\section*{Thermal stress in a tin finish: what shifts the onset of yield?}

\subsection*{Question}

A copper leadframe with a matte tin finish of thickness $h_f=10\,\mu\mathrm{m}$ is heated uniformly from $T_0=25\,{}^{\circ}\mathrm{C}$ to $T_1=125\,{}^{\circ}\mathrm{C}$, a total rise of $\Delta T_1=100$~K. Find the stress in the finish and the temperature rise $\Delta T_y$ at which it yields. Then predict how $\Delta T_y$ and the plastic strain at $T_1$ respond to each of these changes, made one at a time:
\begin{enumerate}
\item The yield stress of the finish is doubled.
\item Its Young's modulus is raised by $20\,\%$.
\item Its expansion coefficient is raised by $10\,\%$.
\item The copper is replaced by a base of different expansion.
\item The finish starts under compression.
\item The leadframe has a finite thickness.
\end{enumerate}

\subsection*{Model and conventions}

The finish is a flat, isotropic layer, perfectly bonded to its base and considered far from any edge. It is elastic up to the von Mises yield condition and then flows at constant stress and constant volume. It neither creeps nor reacts with the base, and all properties are independent of temperature. Except in change 6, the base is so thick that it expands freely and stays flat. Tension is positive, $x$ and $y$ lie in the plane, and $z$ is the normal.

For the finish we assume Young's modulus $E=50$~GPa, Poisson's ratio $\nu=0.35$, expansion coefficient $\alpha_{\mathrm{Sn}}=23$~ppm/K and yield stress $\sigma_y=15$~MPa. The numerical results therefore belong to this model finish. For the copper we use the compiled value $\alpha_{\mathrm{sub}}=16.5$~ppm/K at $293$~K (Kaye and Laby Online, NPL).

\subsection*{The governing result}

The free surface gives $\sigma_{zz}=0$, and in-plane symmetry gives $\sigma_{xx}=\sigma_{yy}=\sigma$ with no shear. By Hooke's law the in-plane elastic strain is $(\sigma-\nu\sigma)/E=\sigma/M$, where $M=E/(1-\nu)$ is the biaxial modulus. Let $\sigma_0$ be the stress at $T_0$, and $\varepsilon_p$ the in-plane plastic strain gained during a rise $\Delta T$. The bond makes finish and base stretch equally:
\begin{equation}
\frac{\sigma-\sigma_0}{M}+\alpha_{\mathrm{Sn}}\Delta T+\varepsilon_p=\alpha_{\mathrm{sub}}\Delta T .
\label{eq:bond}
\end{equation}
Write $\Delta\alpha=\alpha_{\mathrm{Sn}}-\alpha_{\mathrm{sub}}$. From a stress-free start and before yield, $\sigma_0=0$ and $\varepsilon_p=0$, so
\begin{equation}
\sigma=-\frac{E}{1-\nu}\,\Delta\alpha\,\Delta T .
\label{eq:stress}
\end{equation}
Heating thus compresses a finish that expands more than its base.

For principal stresses $(\sigma,\sigma,0)$ the von Mises stress is $\sqrt{(0+\sigma^2+\sigma^2)/2}=|\sigma|$. Setting it equal to $\sigma_y$ gives
\begin{equation}
\Delta T_y=\frac{\sigma_y(1-\nu)}{E\,|\Delta\alpha|} .
\label{eq:yield}
\end{equation}
On further heating the stress stays at $-\sigma_y$ for positive $\Delta\alpha$ and at $+\sigma_y$ for negative $\Delta\alpha$. Subtracting Eq.~\eqref{eq:bond} at the onset of yield from the same equation at $T_1$ leaves
\begin{equation}
\varepsilon_p=-\Delta\alpha\,(\Delta T_1-\Delta T_y),\qquad \Delta T_1\ge\Delta T_y .
\label{eq:plastic}
\end{equation}
With Eq.~\eqref{eq:yield} this becomes a strain budget, in which the plastic strain is the total mismatch less the part held elastically:
\begin{equation}
|\varepsilon_p|=|\Delta\alpha|\,\Delta T_1-\frac{\sigma_y}{M} .
\label{eq:budget}
\end{equation}
The logarithmic differential of Eq.~\eqref{eq:yield} gives the first-order response to each parameter:
\begin{equation}
\frac{d(\Delta T_y)}{\Delta T_y}=\frac{d\sigma_y}{\sigma_y}-\frac{dE}{E}-\frac{d\nu}{1-\nu}-\frac{d\alpha_{\mathrm{Sn}}-d\alpha_{\mathrm{sub}}}{\Delta\alpha} .
\label{eq:sens}
\end{equation}

\subsection*{Baseline}

Here $M=76.9$~GPa and $\Delta\alpha=6.5$~ppm/K, so compression builds at $0.500$~MPa/K. Yield begins at $\Delta T_y=30$~K, that is, at $55\,{}^{\circ}\mathrm{C}$. The stress at $T_1$ is therefore $-15$~MPa, instead of the $-50$~MPa that a finish without a yield limit would carry. Of the mismatch strain of $0.0650\,\%$, the finish holds $0.0195\,\%$ elastically, leaving $\varepsilon_p=-0.0455\,\%$. Since the flow conserves volume, it thickens the layer by $-2\varepsilon_p h_f=9.10$~nm.

\subsection*{1. A stronger finish}

\emph{Reasoning.} The yield stress does not enter Eq.~\eqref{eq:stress}. The stress builds at the same rate toward a limit twice as far away, so $\Delta T_y$ doubles. The elastic share of the budget doubles too, leaving less plastic strain.

\emph{Calculation.} With $\sigma_y=30$~MPa, $\Delta T_y=60$~K and $\varepsilon_p=-0.0260\,\%$. The stronger finish flows less, but carries twice the compression at $T_1$.

\subsection*{2. A stiffer finish}

\emph{Reasoning.} A larger $E$ steepens the stress rise toward an unchanged limit, so yield comes earlier, with $\Delta T_y\propto1/E$. The elastic share $\sigma_y/M$ shrinks by the same factor, and the plastic strain takes up the difference.

\emph{Calculation.} With $E=60$~GPa, $\Delta T_y$ falls by $16.7\,\%$ to $25$~K. The magnitude of the plastic strain grows by $7.14\,\%$ of its baseline value.

\subsection*{3. A finish that expands more}

\emph{Reasoning.} The mismatch grows, so yield comes earlier and the flow increases. Because $\Delta\alpha$ is a difference, Eq.~\eqref{eq:sens} magnifies a fractional change in $\alpha_{\mathrm{Sn}}$ by $\alpha_{\mathrm{Sn}}/\Delta\alpha=3.54$. The first-order prediction is a fall in $\Delta T_y$ of $35.4\,\%$.

\emph{Calculation.} The mismatch becomes $8.8$~ppm/K, and Eq.~\eqref{eq:yield} gives $\Delta T_y=22.2$~K, a fall of $26.1\,\%$. This is less than the first-order figure because a fractional increase $u$ in the mismatch lowers $\Delta T_y$ by the fraction $u/(1+u)$. The effect still exceeds that of change 2, although the parameter moved by half the percentage.

\subsection*{4. A different base}

\emph{Reasoning.} A base that expands less than copper widens the mismatch and brings compressive yield forward. A base that expands more than the finish reverses the sign of $\Delta\alpha$, so heating stretches the finish.

\emph{Calculation.} An assumed $\alpha_{\mathrm{sub}}=5$~ppm/K multiplies the mismatch by $2.77$ and cuts $\Delta T_y$ to $10.8$~K. An assumed $\alpha_{\mathrm{sub}}=28$~ppm/K gives yield in tension at $\Delta T_y=39$~K. Between these cases lies a window with no plastic strain up to $T_1$:
\begin{equation}
|\Delta\alpha|\le\frac{\sigma_y}{M\,\Delta T_1}=1.95\ \mathrm{ppm/K} .
\end{equation}
It spans base coefficients from $21.05$ to $24.95$~ppm/K, and copper lies below it.

\subsection*{5. A finish that starts under compression}

\emph{Reasoning.} An initial compression uses up part of the margin to yield, so $\Delta T_y$ falls by the fraction $|\sigma_0|/\sigma_y$. An initial tension lengthens the margin in the same proportion.

\emph{Calculation.} For $\Delta\alpha>0$ and $|\sigma_0|<\sigma_y$, setting $\sigma=-\sigma_y$ and $\varepsilon_p=0$ in Eq.~\eqref{eq:bond} gives
\begin{equation}
\Delta T_y=\frac{\sigma_y+\sigma_0}{M\,\Delta\alpha} .
\end{equation}
An assumed $\sigma_0=-5$~MPa removes one third of the margin, so $\Delta T_y=20$~K. Equation~\eqref{eq:plastic} then gives $\varepsilon_p=-0.0520\,\%$.

\subsection*{6. A leadframe of finite thickness}

\emph{Reasoning.} Take an elastic frame of thickness $h_s=150\,\mu\mathrm{m}$, plated equally on both faces so that it stays flat. The compressed tin stretches the copper, which relieves part of the mismatch. Yield is delayed, by a fraction equal to the ratio of biaxial modulus times total thickness in the tin to that in the copper. The later onset leaves less plastic flow.

\emph{Calculation.} Force balance gives the copper stress $\sigma_s=-2h_f\sigma/h_s$. Adding its elastic strain $\sigma_s/M_s$, with $M_s$ the biaxial modulus of the base, to the right side of Eq.~\eqref{eq:bond} gives, for a stress-free start,
\begin{equation}
\Delta T_y=(1+k)\,\frac{\sigma_y}{M\,|\Delta\alpha|},\qquad k=\frac{2Mh_f}{M_sh_s} .
\end{equation}
Assume that the copper has a cube axis along $z$. Under an equibiaxial elastic strain $e$, the condition $\sigma_{zz}=0$ requires a normal strain $-2C_{12}e/C_{11}$, so
\begin{equation}
M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\end{equation}
The compiled room-temperature values $C_{11}=168.3$~GPa and $C_{12}=121.2$~GPa (Blaschke) give $M_s=115$~GPa and $k=0.0892$. Hence $\Delta T_y$ rises by $8.92\,\%$ to $32.7$~K. Both stresses are constant after yield, so Eq.~\eqref{eq:plastic} still applies.

\subsection*{The responses compared}

\begin{center}
\begin{tabular}{lrrr}
\hline
Case & $\Delta T_y$ (K) & $\sigma$ at $T_1$ (MPa) & $\varepsilon_p$ at $T_1$ (\%) \\
\hline
Baseline & $30$ & $-15$ & $-0.0455$ \\
1. Stronger finish & $60$ & $-30$ & $-0.0260$ \\
2. Stiffer finish & $25$ & $-15$ & $-0.0488$ \\
3. Larger $\alpha_{\mathrm{Sn}}$ & $22.2$ & $-15$ & $-0.0685$ \\
4. Low-expansion base & $10.8$ & $-15$ & $-0.161$ \\
4. High-expansion base & $39$ & $15$ & $0.0305$ \\
5. Initial compression & $20$ & $-15$ & $-0.0520$ \\
6. Finite leadframe & $32.7$ & $-15$ & $-0.0438$ \\
\hline
\end{tabular}
\end{center}

In every row the model finish yields before $T_1$, so the magnitude of its final stress equals its yield stress. Changes 2 to 6 leave that magnitude unchanged and act instead on the onset of yield and on the amount of plastic flow.

The stress $\sigma$ in the finish is plotted against the temperature rise for the baseline ($E=50$~GPa, $\Delta\alpha=6.5$~ppm/K, $\sigma_y=15$~MPa) and for four of the changes, made one at a time; each curve has its corner at $\Delta T_y$. The stiffer finish and the low-expansion base steepen the slope, while the initial compression shifts the starting point, so all three reach the plateau at $-15$~MPa before the baseline does at $30$~K. The stronger finish keeps the baseline slope and continues to $-30$~MPa, where it yields at $60$~K.

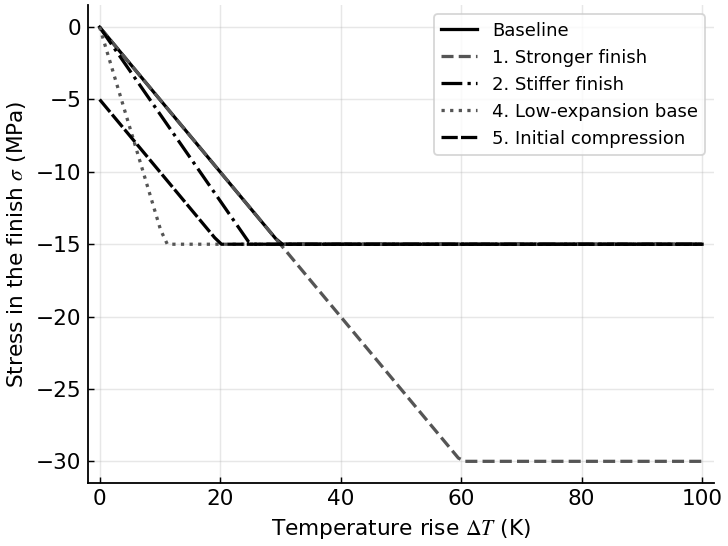

